# Temperature rise of an uncooled wafer edge

## Problem

A model silicon carbide wafer lies on a cooled chuck in an SF₆ etcher. The chuck is smaller than the wafer, so that a ring at the wafer's edge overhangs it and has no cooling from below. The data are:

| Quantity | Symbol | Value |
|---|---|---|
| wafer radius | $R$ | 100 mm |
| wafer thickness | $t$ | 0.35 mm |
| overhang | $L$ | 3 mm |
| net heat flux into the front face | $q$ | 2 W/cm² |
| chuck temperature | $T_c$ | 293 K |
| thermal conductivity, assumed | $k$ | 300 W/(m K) |
| cooling coefficient between wafer and chuck, assumed | $h$ | 1000 W/(m² K) |

Find

1. how much hotter the rim is than the far interior, and the rim temperature;
2. the longest overhang for which this rise stays within 4 K;
3. the change in the rise when the curvature of the wafer's edge is included.

**Premises.** The state is steady. The flux $q$ is uniform over the whole front face, overhang included. The back of the overhang and the side face of the rim exchange no heat. Over the chuck, the back face gives up the flux $h(T-T_c)$. The values of $k$, $h$ and $T_c$ are uniform, and $T$ is taken as constant through the thickness. For parts 1 and 2, $L$ and the length $\lambda=\sqrt{kt/h}$ are small compared with $R$, so that the edge is treated as straight.

## Result

The rim is hotter than the far interior by

$$
\Delta T=\frac{qL^2}{2kt}+\frac{qL}{\sqrt{hkt}} .
$$

1. The rise is 6.71 K, and the rim is at 319.7 K.
2. The longest overhang is 1.88 mm.
3. Curvature raises the result of part 1 to 7.15 K.

These are results for the model wafer with the assumed $k$ and $h$.

## Derivation of the formula

Let $x$ point outward along the radius, with $x=0$ at the edge of the cooled region and $x=L$ at the rim. Per unit length of edge, the heat current flowing inward through the wafer is $kt\,dT/dx$.

**Overhang, $0<x<L$.** The heat that enters the front face between $x$ and the rim can leave only inward through the section at $x$. Hence

$$
kt\,\frac{dT}{dx}=q(L-x),
\qquad
T(L)-T(0)=\int_0^L\frac{q(L-x)}{kt}\,dx=\frac{qL^2}{2kt}.
$$

At $x=0$ the inward current is $qL$: all heat collected by the overhang enters the cooled region there.

**Cooled region, $x<0$.** The balance of a strip of width $dx$ is

$$
kt\,\frac{d^2T}{dx^2}+q-h(T-T_c)=0 .
$$

Far from the edge the temperature is uniform, which gives $T_\infty=T_c+q/h$. The difference $\theta=T-T_\infty$ obeys $\theta''=\theta/\lambda^2$. The solution that vanishes far inside is

$$
\theta(x)=\theta_0\,e^{x/\lambda},\qquad \lambda=\sqrt{\frac{kt}{h}} .
$$

Continuity of the heat current at $x=0$ requires $kt\,\theta_0/\lambda=qL$, so that

$$
\theta_0=\frac{qL\lambda}{kt}=\frac{qL}{\sqrt{hkt}} .
$$

The sum of $\theta_0$ and $T(L)-T(0)$ is the stated $\Delta T$. As a check on the balance, the additional heat removed by the chuck is $\int_{-\infty}^0 h\theta\,dx=h\lambda\theta_0=qL$, which is the heat collected by the overhang.

## Solution with numbers

### Part 1: rise and rim temperature

The product of conductivity and thickness is $kt$ = 0.105 W/K. The decay length is $\lambda$ = 10.2 mm.

For the drop along the overhang, $qL^2$ = 0.180 W. Division by $2kt$ = 0.210 W/K gives

$T(L)-T(0)$ = 0.857 K.

For the rise at the edge of the cooled region, $qL$ = 60 W/m and $\sqrt{hkt}$ = 10.2 W/(m K). Their quotient is

$\theta_0$ = 5.86 K.

The total is $\Delta T$ = 6.71 K. The far interior lies $q/h$ = 20 K above the chuck, so the rim temperature is $T_c+q/h+\Delta T$ = 319.7 K.

The ratio of the second term of $\Delta T$ to the first is $2\lambda/L$ = 6.83. Most of the rise therefore arises where the collected heat spreads into the cooled region. Doubling $h$ divides this second term by $\sqrt2$ and leaves the first unchanged, which gives a rise of 5.00 K.

The premise of constant temperature through the thickness can be checked in the far interior. There the flux $q$ crosses the wafer from front to back, with a temperature drop $qt/k$ = 0.0233 K. This is less than one hundredth of $\Delta T$.

### Part 2: longest overhang

Set $\Delta T$ equal to the permitted rise $\Delta T_m$ and multiply by $2kt/q$:

$$
L^2+2\lambda L-\frac{2kt\,\Delta T_m}{q}=0 .
$$

The positive root is

$$
L_m=\sqrt{\lambda^2+\frac{2kt\,\Delta T_m}{q}}-\lambda .
$$

With $\Delta T_m$ = 4 K, the term $2kt\,\Delta T_m/q$ is 42 mm² and $\lambda^2$ is 105 mm². Hence $L_m$ = 1.88 mm. Since $\Delta T$ grows with $L$, every shorter overhang also meets the limit.

### Part 3: curved edge

Here $L/R$ = 0.0300 and $\lambda/R$ = 0.102. To find the effect of these ratios, keep the other premises and treat the wafer as a disc cooled out to the radius $a=R-L$.

In the overhang, the heat collected between $r$ and $R$ flows inward through the circumference $2\pi r$:

$$
2\pi r\,kt\,\frac{dT}{dr}=\pi q(R^2-r^2).
$$

Integration from $a$ to $R$ gives

$$
T(R)-T(a)=\frac{q}{2kt}\left[R^2\ln\frac{R}{a}-\frac{R^2-a^2}{2}\right].
$$

In the cooled region $\theta''+\theta'/r=\theta/\lambda^2$. The solution that is finite at the centre is proportional to the modified Bessel function $I_0(r/\lambda)$, whose derivative with respect to its argument is $I_1$. Matching the heat current at $r=a$ gives

$$
\theta(a)=\frac{q(R^2-a^2)\lambda}{2kta}\,\frac{I_0(a/\lambda)}{I_1(a/\lambda)} .
$$

The two contributions are 0.866 K and 6.29 K. Their sum, the rise above $T_c+q/h$, is 7.15 K. It exceeds the straight-edge value by 6.6 per cent. The centre of the disc lies 0.0037 K above $T_c+q/h$, so this level represents the far interior to that accuracy.

The temperature rise of the rim above $T_c+q/h$ is plotted against the overhang $L$ for the straight and the curved edge, with $R$ = 100 mm, $t$ = 0.35 mm, $q$ = 2 W/cm², $k$ = 300 W/(m K) and $h$ = 1000 W/(m² K) held fixed. The straight-edge curve meets the permitted rise of 4 K at $L_m$ = 1.88 mm. The curve for the curved edge lies above it and reaches the same limit at a slightly shorter overhang.

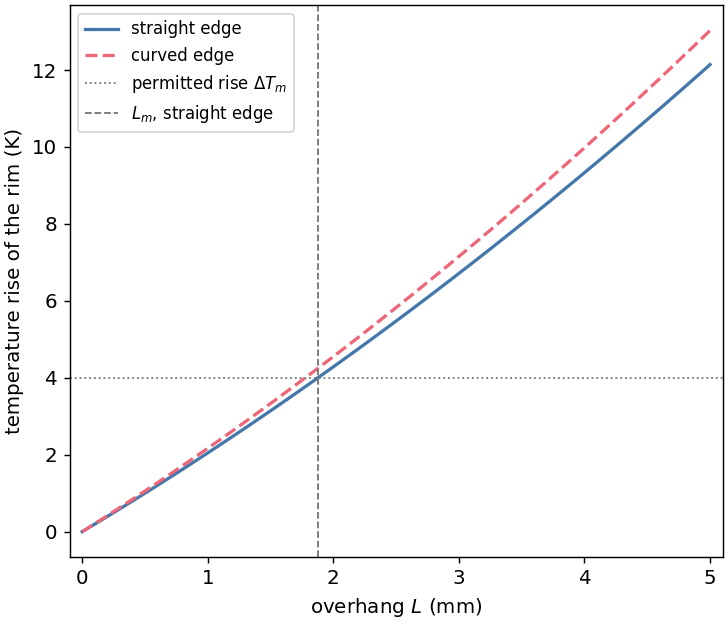

When $L/R$ and $\lambda/R$ tend to zero at fixed $L$ and $\lambda$, the square bracket tends to $L^2$, the factor $(R^2-a^2)/(2a)$ tends to $L$, and $I_0/I_1$ tends to 1. The disc formula then becomes the straight-edge formula.